# Stray-field kernel of a thin film, with comments in the margin

**The statement and its conventions.** A film fills $|z|<t/2$ and carries the magnetisation $\mathbf M=M_s\mathbf m(x,y)$, independent of $z$. SI units are used, with $\mathbf H=-\nabla\varphi$ for the stray field. The in-plane transform is $\mathbf m_{\mathbf k}=\int d^2r\,e^{-i\mathbf k\cdot\mathbf r}\,\mathbf m(\mathbf r)$, with $k=|\mathbf k|$ and $\hat{\mathbf k}=\mathbf k/k$, and the components of $\mathbf m$ are taken as square integrable. Then

$$E_d=\frac{\mu_0M_s^2t}{2}\int\frac{d^2k}{(2\pi)^2}\Big[g\,|m_{z,\mathbf k}|^2+(1-g)\,|\hat{\mathbf k}\cdot\mathbf m_{\mathbf k}|^2\Big],\qquad g=\frac{1-e^{-kt}}{kt}.$$

**Margin: "the two faces give $g$".** The energy is that of magnetic charges interacting through $1/(4\pi|\mathbf r-\mathbf r'|)$, with prefactor $\mu_0/2$. The in-plane transform of this interaction is $e^{-k|z-z'|}/(2k)$. The faces carry charges $\pm M_sm_{z,\mathbf k}$. Two self-terms and two mutual terms of opposite sign give

$$\frac{2-2e^{-kt}}{2k}\,M_s^2|m_{z,\mathbf k}|^2=t\,g\,M_s^2|m_{z,\mathbf k}|^2 .$$

**Margin: "the volume gives $1-g$".** The volume charge is $-iM_s\,\mathbf k\cdot\mathbf m_{\mathbf k}$, uniform in $z$. Its energy needs

$$\int_{-t/2}^{t/2}\!\!dz\int_{-t/2}^{t/2}\!\!dz'\,\frac{e^{-k|z-z'|}}{2k}=\frac{t\,(1-g)}{k^2}.$$

The cross term vanishes because the face charges are odd in $z$ and the volume charge is even.

**Margin: "what happens at $k=0$?"** The factor $|\hat{\mathbf k}\cdot\mathbf m_{\mathbf k}|^2$ depends on the direction from which $\mathbf k$ approaches zero. Its prefactor removes the ambiguity. Writing $g=\int_0^1e^{-kts}\,ds$ and using $1-a\le e^{-a}\le1-a+a^2/2$ for $a\ge0$ gives

$$1-\frac{kt}{2}\;\le\;g\;\le\;1-\frac{kt}{2}+\frac{(kt)^2}{6}.$$

Hence $1-g$ tends to zero as $kt/2$.

**Margin: "where is the anisotropy?"** Split $g=1-(1-g)$ and apply Parseval's theorem to the first part:

$$E_d=\frac{\mu_0M_s^2}{2}\,t\int d^2r\,m_z^2+\frac{\mu_0M_s^2t}{2}\int\frac{d^2k}{(2\pi)^2}(1-g)\Big[|\hat{\mathbf k}\cdot\mathbf m_{\mathbf k}|^2-|m_{z,\mathbf k}|^2\Big].$$

The first term is a local energy density $K_dm_z^2$ with $K_d=\mu_0M_s^2/2>0$. It is lowest at $m_z=0$, which makes it an easy-plane anisotropy. The second term starts at relative order $kt/2$. A calculation that keeps the full kernel already contains $K_d$, so adding $K_dm_z^2$ again would count it twice.

## The smallest model: one wave number

Take a spiral of unit length with wave vector $q\hat{\mathbf x}$, $q>0$:

$$\mathbf m=(\cos\psi\,\sin qx,\ \sin\psi\,\sin qx,\ \cos qx).$$

For $\psi=0$ the moments turn in the plane that contains the wave vector (a cycloid). For $\psi=\pi/2$ they turn in the plane perpendicular to it (a helix).

**Margin: "solve it without the kernel".** Set $\varphi=M_s\cos(qx)\,u(z)$. Inside the film, $\nabla^2\varphi=\nabla\cdot\mathbf M$ becomes $u''-q^2u=q\cos\psi$. At both faces $u$ is continuous, and $u'$ inside exceeds $u'$ outside by 1. The decaying solution is

$$u_{\rm in}=\frac{1}{q}\Big[e^{-qt/2}\sinh qz-\cos\psi\,\big(1-e^{-qt/2}\cosh qz\big)\Big],$$

$$u_{\rm above}=\frac{1-\cos\psi}{q}\sinh\frac{qt}{2}\;e^{-qz},\qquad u_{\rm below}=-\frac{1+\cos\psi}{q}\sinh\frac{qt}{2}\;e^{qz}.$$

The energy is $-\tfrac{\mu_0}{2}\int\mathbf M\cdot\mathbf H\,d^3r$. Averaging over $x$ gives, per film area,

$$e=\frac{\mu_0M_s^2}{4}\int_{-t/2}^{t/2}\!\big(u_{\rm in}'-q\cos\psi\,u_{\rm in}\big)dz=\frac{\mu_0M_s^2t}{4}\Big[g+(1-g)\cos^2\psi\Big],$$

with $g$ taken at $k=q$.

**Margin: "compare with the general statement".** For a periodic texture, the energy per area follows from replacing the integral over $\mathbf k$ by a sum over Fourier-series coefficients. Here $\mathbf k=\pm q\hat{\mathbf x}$. Each coefficient of $m_z$ has squared modulus $1/4$, and each coefficient of $\hat{\mathbf k}\cdot\mathbf m$ has $\cos^2\psi/4$. The two wave vectors together give $\tfrac12[g+(1-g)\cos^2\psi]$. Multiplication by $\mu_0M_s^2t/2$ reproduces $e$.

**Margin: "why a quarter and not a half?"** The mean of $m_z^2$ over a period is $1/2$. The local term therefore gives $e_{\rm loc}=K_dt/2=\mu_0M_s^2t/4$, and

$$\frac{e}{e_{\rm loc}}=1-(1-g)\sin^2\psi .$$

**Margin: "the cycloid does not notice the thickness".** At $\psi=0$ the bracket equals 1 for every $qt$, so the local value holds without a small parameter. The solution shows why: $u_{\rm in}'-qu_{\rm in}=1$ at each depth. The face and volume charges cancel each other's field above the film. For $\psi=\pi$ the cancellation moves below the film, and the energy is the same. Agreement with the local term thus does not show that $qt$ is small.

The ratio $e/e_{\rm loc}=1-(1-g)\sin^2\psi$ is plotted against $qt$ for the helix ($\psi=\pi/2$) and the cycloid ($\psi=0$), together with the first-order form $1-qt/2$ for the helix. The cycloid stays at the local value, while the helix falls below it, at first along the straight line. At $qt=2$ the line has reached zero, but the full kernel still gives 0.432 of the local energy.

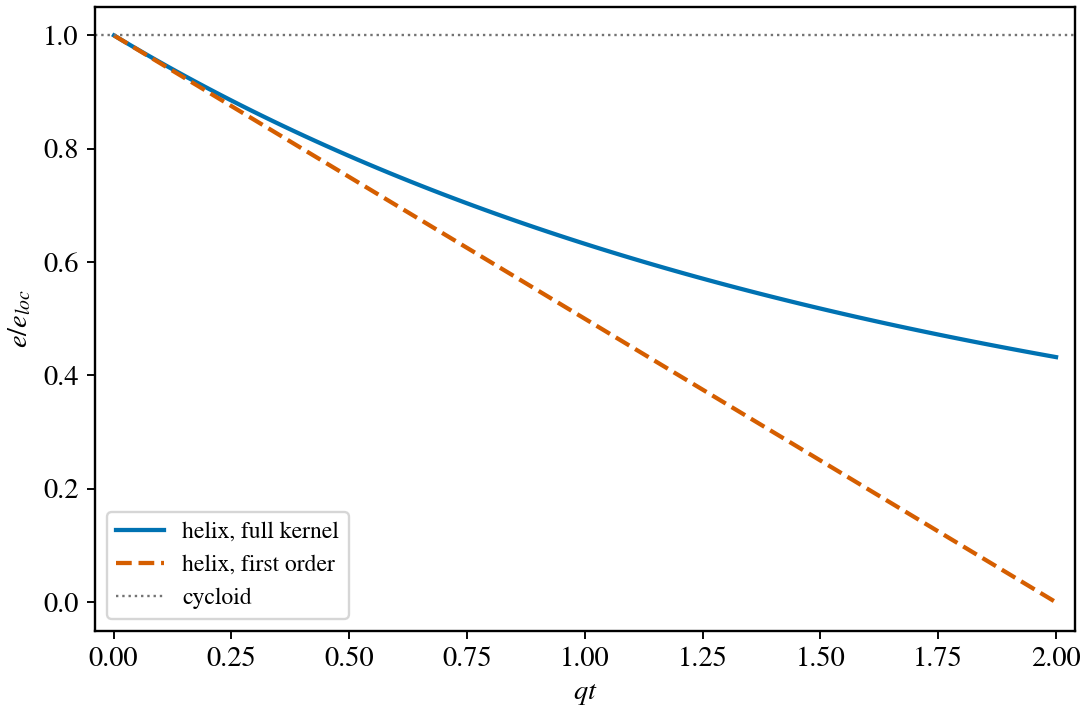

## Numbers for a model flake

A few-layer Fe$_3$GeTe$_2$ flake is represented by a continuous, laterally unbounded film. It has 5 layers, an assumed layer spacing of 0.8 nm and an assumed magnetisation $M_s=$ 3 × 10⁵ A/m. These give $t=$ 4.00 nm, $K_d=$ 5.65 × 10⁴ J/m³ and $e_{\rm loc}=$ 1.13 × 10⁻⁴ J/m². The results belong to this model. The spiral is imposed; its period is not derived from an energy minimum.

| Period $2\pi/q$ (nm) | $qt$ | $g$ | $1-qt/2$ | $e$, helix (J/m²) | $e$, cycloid (J/m²) |
|---|---|---|---|---|---|
| 400 | 0.0628 | 0.969 | 0.969 | 1.10 × 10⁻⁴ | 1.13 × 10⁻⁴ |
| 100 | 0.251 | 0.884 | 0.874 | 1.00 × 10⁻⁴ | 1.13 × 10⁻⁴ |
| 20 | 1.26 | 0.569 | 0.372 | 6.44 × 10⁻⁵ | 1.13 × 10⁻⁴ |

For the helix, the local term overestimates the energy by the factor $1/g$, which is 1.03 at the longest period and 1.76 at the shortest.

**Margin: "why call the correction nonlocal?"** A gradient expansion of a local energy density produces polynomials in $k_x$ and $k_y$. The first correction contains $k=\sqrt{k_x^2+k_y^2}$, which is not one. Its meaning in real space follows from

$$\int d^2\rho\,\frac{1-\cos(\mathbf k\cdot\boldsymbol\rho)}{\rho^3}=\int_{-\infty}^{\infty}du\,\frac{2\,(1-\cos ku)}{u^2}=2\pi k ,$$

where the component of $\boldsymbol\rho$ perpendicular to $\mathbf k$ was integrated first. For a smooth $m_z$ that vanishes outside a bounded region, Parseval's theorem turns the first-order $m_z$ term into

$$-\frac{\mu_0M_s^2t^2}{4}\int\frac{d^2k}{(2\pi)^2}\,k\,|m_{z,\mathbf k}|^2=-\frac{\mu_0M_s^2t^2}{16\pi}\int d^2r\int d^2r'\,\frac{[m_z(\mathbf r)-m_z(\mathbf r')]^2}{|\mathbf r-\mathbf r'|^3}.$$

This term couples separated points with a weight that falls as the inverse cube of their distance. Its sign lowers the energy when $m_z$ varies across the film. In the helix it appears as the reduction of $e/e_{\rm loc}$ by $qt/2$ to first order; in the cycloid the volume charges cancel it.